## Gate admittance of a uniform channel at zero drain bias

### Statement and premises

A thin-film transistor with an IGZO channel is biased just above threshold, with source and drain both at ground. Its channel has length $L$, width $W$, total resistance $R$ and total gate capacitance $C$. Small signals vary as the real part of a complex amplitude times $e^{j\omega t}$, with $\omega>0$. The gate admittance $Y_g$ is the current amplitude flowing into the gate divided by the gate voltage amplitude. The result to be derived is

$$Y_g=j\omega C\,\frac{\tanh z}{z},\qquad z=\frac{\sqrt{j\omega RC}}{2}. \tag{1}$$

Since $\tanh z/z$ is even in $z$, either square root may be taken. At low frequency (1) becomes the admittance of $C$ in series with $R/12$.

Let $x$ run from source to drain, and let $V(x,t)$ be the electron quasi-Fermi potential, expressed as a voltage and equal to the terminal voltage at each contact. Four premises define the model.

1. The channel current in the $+x$ direction is $-W\sigma\,\partial V/\partial x$, where the sheet conductance $\sigma$ depends on the local difference $V_G-V$. Because $V$ is the quasi-Fermi potential, this law contains both drift and diffusion.
2. The channel charge per area, mobile and trapped together, is $-Q(V_G-V)$ and follows the local voltage difference without delay. The gate carries the opposite charge.
3. The film and the insulator are uniform along $x$. Contact resistance, overlap capacitance, gate resistance and gate leakage are left out.
4. The signal is small enough for linearization.

At zero drain bias the steady potential $V$ is constant along the channel. Hence $\sigma$ and the slope $c=dQ/d(V_G-V)$ are also constant, and

$$R=\frac{L}{W\sigma},\qquad C=WLc.$$

A small signal changes $\sigma$ as well, but this change multiplies the steady gradient $\partial V/\partial x$, which is zero. It therefore drops out at first order. The capacitance $C$ contains the slope of the total charge at the bias point, so no linear charge law above threshold is needed.

Write $v_g$ and $v$ for the small signals on the gate and in the channel, $u=v_g-v$ for their difference, and $\xi=x/L$. The channel current and charge conservation are then

$$i=-\frac1R\frac{\partial v}{\partial\xi}=\frac1R\frac{\partial u}{\partial\xi},\qquad \frac{\partial i}{\partial\xi}=C\frac{\partial u}{\partial t}. \tag{2}$$

The second relation says that the displacement current entering from the gate adds to the current along the channel. Eliminating $i$ gives

$$RC\,\frac{\partial u}{\partial t}=\frac{\partial^2u}{\partial\xi^2}. \tag{3}$$

The grounded contacts impose $v=0$, or $u=v_g$, at $\xi=0$ and $\xi=1$. The signal charge on the gate is

$$q=C\int_0^1u\,d\xi. \tag{4}$$

### First derivation: the potential profile at one frequency

From here to the end of this derivation, $u$, $i$ and $v_g$ denote complex amplitudes. Equation (3) becomes

$$\frac{d^2u}{d\xi^2}=j\omega RC\,u=4z^2u .$$

The boundary values at the two ends are equal, so the solution is symmetric about $\xi=1/2$:

$$u(\xi)=v_g\,\frac{\cosh[2z(\xi-1/2)]}{\cosh z}. \tag{5}$$

At either end the argument of the upper cosine is $\pm z$, which gives $u=v_g$ as required. Integration yields

$$\int_0^1u\,d\xi=\frac{v_g}{\cosh z}\left[\frac{\sinh[2z(\xi-1/2)]}{2z}\right]_0^1
=v_g\,\frac{\tanh z}{z}.$$

The gate current amplitude is $j\omega q$. With (4) this is $j\omega C v_g\tanh z/z$, and division by $v_g$ gives (1).

**Low frequency.** The impedance shows the series circuit directly. From $z\coth z=1+z^2/3-z^4/45+\dots$, valid for $|z|<\pi$,

$$\frac1{Y_g}=\frac{z\coth z}{j\omega C}
=\frac1{j\omega C}+\frac R{12}-\frac{j\omega R^2C}{720}+\dots \tag{6}$$

The first two terms are a capacitor $C$ in series with a resistor $R/12$.

The resistance also follows from the dissipated power. To lowest order in $\omega$, $u=v_g$ along the whole channel. Equation (2) and symmetry then give $i=j\omega Cv_g(\xi-1/2)$: half of the gate current leaves through each contact. The mean power is

$$\frac R2\int_0^1|i|^2d\xi=\frac12\,\omega^2C^2|v_g|^2\,R\int_0^1\left(\xi-\frac12\right)^2d\xi
=\frac12\,\omega^2C^2|v_g|^2\,\frac R{12}.$$

To this order the gate current has magnitude $\omega C|v_g|$, so the equivalent series resistance is $R/12$.

**Real and imaginary parts.** Put $b=\sqrt{\omega RC/2}$, so that $z=(1+j)b/2$. Separating (1) gives

$$\frac{Y_g}{\omega C}=\frac{\sinh b-\sin b}{b(\cosh b+\cos b)}+j\,\frac{\sinh b+\sin b}{b(\cosh b+\cos b)}. \tag{7}$$

For $b\to\infty$ both parts tend to $1/b$. Thus $Y_g\to2\sqrt{j\omega C/R}$, with a phase of one eighth of a turn.

### Second derivation: charging after a voltage step

Now let the channel be at rest for $t<0$, and let the gate voltage jump from 0 to a small constant $V_0$ at $t=0$. The quantities $u$, $v$ and $q$ are functions of time again.

The difference $u$ remains bounded during the jump. Integrating (3) over a vanishing time interval around $t=0$ therefore gives no change of $u$ inside the channel. Hence $u=0$ and $v=V_0$ for $0<\xi<1$ immediately after the jump, while the contacts hold $v=0$ at the ends.

For $t>0$ the gate voltage is constant, so $v=V_0-u$ obeys

$$RC\,\frac{\partial v}{\partial t}=\frac{\partial^2v}{\partial\xi^2},\qquad v(0,t)=v(1,t)=0.$$

The functions $\sin(n\pi\xi)$ satisfy the end conditions, and each decays with its own time constant

$$\tau_n=\frac{RC}{n^2\pi^2}.$$

The sine coefficients of the initial value $V_0$ are

$$2V_0\int_0^1\sin(n\pi\xi)\,d\xi=\frac{2V_0[1-(-1)^n]}{n\pi}.$$

They vanish for even $n$ and equal $4V_0/(n\pi)$ for odd $n$. Therefore

$$v(\xi,t)=V_0\sum_{n\ \mathrm{odd}}\frac4{n\pi}\sin(n\pi\xi)\,e^{-t/\tau_n},$$

where the sum runs over positive odd integers. For odd $n$, $\int_0^1\sin(n\pi\xi)\,d\xi=2/(n\pi)$, and (4) gives

$$q(t)=CV_0\left[1-\sum_{n\ \mathrm{odd}}a_ne^{-t/\tau_n}\right],\qquad a_n=\frac8{n^2\pi^2}. \tag{8}$$

Since $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$, the weights satisfy $\sum a_n=1$. The gate charge thus starts from zero without a jump and ends at $CV_0$.

The response of the charge to a unit voltage impulse is the time derivative of the response to a unit step:

$$g(t)=C\sum_{n\ \mathrm{odd}}\frac{a_n}{\tau_n}e^{-t/\tau_n},\qquad t>0.$$

All terms are positive, and their total integral is $C\sum a_n=C$. The response is therefore absolutely integrable. By superposition, a gate voltage $v_ge^{j\omega t}$ produces a charge of amplitude

$$v_g\int_0^\infty g(t)e^{-j\omega t}dt=Cv_g\sum_{n\ \mathrm{odd}}\frac{a_n}{1+j\omega\tau_n}.$$

Multiplication by $j\omega$ and division by $v_g$ give

$$Y_g=j\omega C\sum_{n\ \mathrm{odd}}\frac{a_n}{1+j\omega\tau_n}
=j\omega C\sum_{n\ \mathrm{odd}}\frac8{n^2\pi^2+j\omega RC}. \tag{9}$$

To sum the series, take Euler's product for the hyperbolic cosine,

$$\cosh z=\prod_{n\ \mathrm{odd}}\left(1+\frac{4z^2}{n^2\pi^2}\right).$$

Its logarithmic derivative is

$$\tanh z=\sum_{n\ \mathrm{odd}}\frac{8z}{n^2\pi^2+4z^2}.$$

Dividing by $z$ and setting $4z^2=j\omega RC$ turns (9) into (1).

**Low frequency.** Expanding (9) to first order in $\omega\tau_n$ inside the sum requires

$$\sum_{n\ \mathrm{odd}}a_n\tau_n=\frac{8RC}{\pi^4}\sum_{n\ \mathrm{odd}}\frac1{n^4}
=\frac{8RC}{\pi^4}\,\frac{\pi^4}{96}=\frac{RC}{12}.$$

Thus $Y_g=j\omega C(1-j\omega RC/12+\dots)$. The series circuit of $C$ and $R/12$ has the admittance $j\omega C/(1+j\omega RC/12)$, which has the same expansion to this order.

Equation (9) also gives an equivalent network. Each term is a branch with capacitance $Ca_n$ in series with resistance $\tau_n/(Ca_n)=R/8$. The gate sees all these branches in parallel. Their resistances are equal, while their capacitances fall as $1/n^2$.

### A model transistor with high channel resistance

Consider a model of an IGZO transistor with $L=$ 10 µm and $W=$ 20 µm. Its sheet resistance just above threshold is assumed to be 2 × 10⁷ Ω per square, and its differential gate capacitance per area is assumed to be 50 nF/cm². These inputs give $R=$ 1.00 × 10⁷ Ω, $C=$ 100 fF and $RC=$ 1.00 × 10⁻⁶ s. The low-frequency series resistance is 8.33 × 10⁵ Ω, and the slowest charging mode has $\tau_1=$ 1.01 × 10⁻⁷ s.

The table compares the full line (1) with the series circuit. Each admittance is divided by $\omega C$.

| Frequency | $\omega RC$ | Line, real part | Line, imaginary part | Series circuit, real part | Series circuit, imaginary part |
|---|---|---|---|---|---|
| 100 kHz | 0.628 | 0.0522 | 0.997 | 0.0522 | 0.997 |
| 1 MHz | 6.28 | 0.375 | 0.766 | 0.411 | 0.785 |
| 10 MHz | 62.8 | 0.178 | 0.177 | 0.184 | 0.0352 |

At 100 kHz the complex admittances differ by a fraction 5.47 × 10⁻⁴ of the line value. At 10 MHz the imaginary part for the line is 5.02 times that for the series circuit. The ratio $Y_g/(\omega C)$ depends on frequency and resistance through $\omega RC$ alone. Doubling $R$ at fixed $C$ therefore halves the frequency at which a given ratio is reached.

The line and the series circuit agree at low frequency, but at high frequency the two parts for the line merge, while those for the series circuit separate and fall more steeply. The curves show the real and imaginary parts of $Y_g/(\omega C)$ against $\omega RC$, for the full line (1) and for $C$ in series with $R/12$. No other parameter enters, so they hold for any $R$ and $C$.

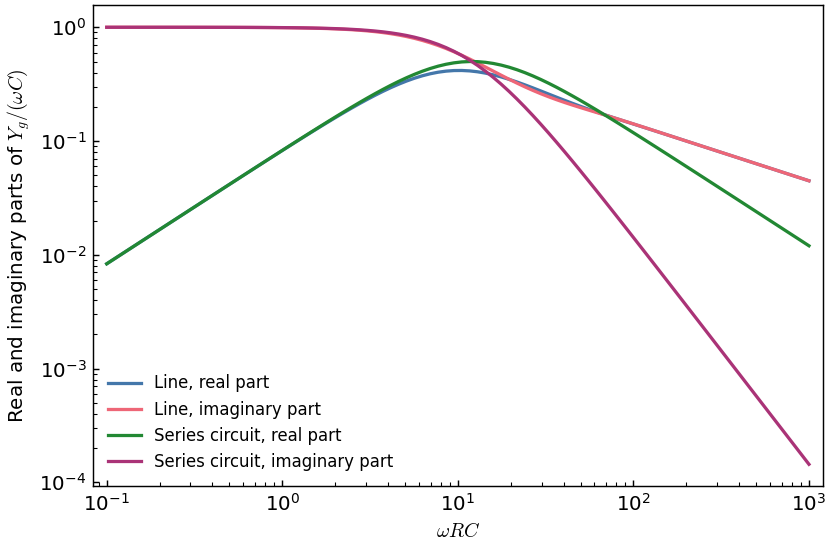

### What each route assumes

Both routes rest on the four premises and on zero drain bias, which together yield (2)–(4) with constant coefficients.

The first route further assumes a sinusoidal steady state. It solves a boundary-value problem at one frequency and needs neither an initial condition nor a sum over modes.

The second route assumes a channel at rest before the step, a bounded $u$ during the step, and a linear response that does not depend on the time origin. Mathematically it uses the completeness of the sine functions on the channel, the sums of $1/n^2$ and $1/n^4$ over odd $n$, and Euler's product. It does not use the sinusoidal profile (5).